# Bias for the one-channel or two-channel test

Hi Nandini,

Set the bias to zero for the deciding measurement, and compare the result with the normal-state conductance. Please don't spend the cooldown on the peak.

Our vanadium contact has a normal-state conductance of 62 µS. One channel with transmission $T=0.8$ explains that, and so do two separate channels with $T=0.4$ each. I calculated both cases for a clean superconducting gap $\Delta=0.8$ meV, a rough value for vanadium, with phase-coherent, spin-independent scattering.

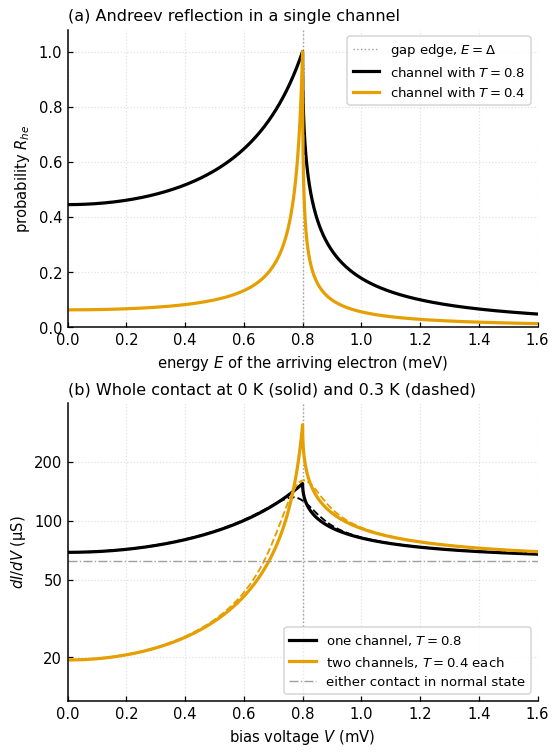

Start at the left edge of (b). One channel gives 69 µS, above the dash-dotted normal value. Read the orange curve there too: that is your two-channel prediction, and it lies well below the line. Below the gap, charge crosses in pairs. An electron arrives and a hole returns, with probability $R_{he}$, which at zero bias is $T^2/(2-T)^2$. Halving $T$ cuts this by a factor of 7.1, and having two channels wins back only a factor of 2. The two explanations therefore differ by about 3.6. At this bias the dashed curves for 0.3 K lie on the solid ones, so our temperature costs nothing.

The peak would be the more elegant test at 0 K. In (a) both curves reach the same height at the gap edge, so each channel contributes $4e^2/h\approx155$ µS there, whatever its transmission. The peak height simply counts channels. But the orange spike in (a) is only about 0.03 meV wide at half height, while thermal smearing at 0.3 K covers about $3.5\,k_BT_{\rm bath}\approx0.09$ meV. Compare the dashed maxima in (b): the factor of 2 has shrunk to about 1.2. Slightly to the left, the dashed curves cross, and a reading at that bias can't separate the two cases at all.

The plan:

1. Measure the conductance with the vanadium driven normal, to confirm 62 µS.
2. Return to the superconducting state at 0.3 K, with no magnetic flux through the contact, and measure $dI/dV$ at zero bias with the same amplifier settings.
3. Divide the second reading by the first. One channel should give about 1.1, two equal channels about 0.3. An error in the amplifier gain drops out of this ratio, and the zero-bias formula doesn't contain the gap, so our rough value for it is good enough.

If step 2 lands between the two predictions, consider unequal channels before blaming the setup. For example, $T=0.7$ and $T=0.1$ have the same normal conductance, but give

$$155\left[\left(\frac{0.7}{1.3}\right)^2+\left(\frac{0.1}{1.9}\right)^2\right]\approx45\ \mu\text{S}$$

at zero bias.

Best,
Tomasi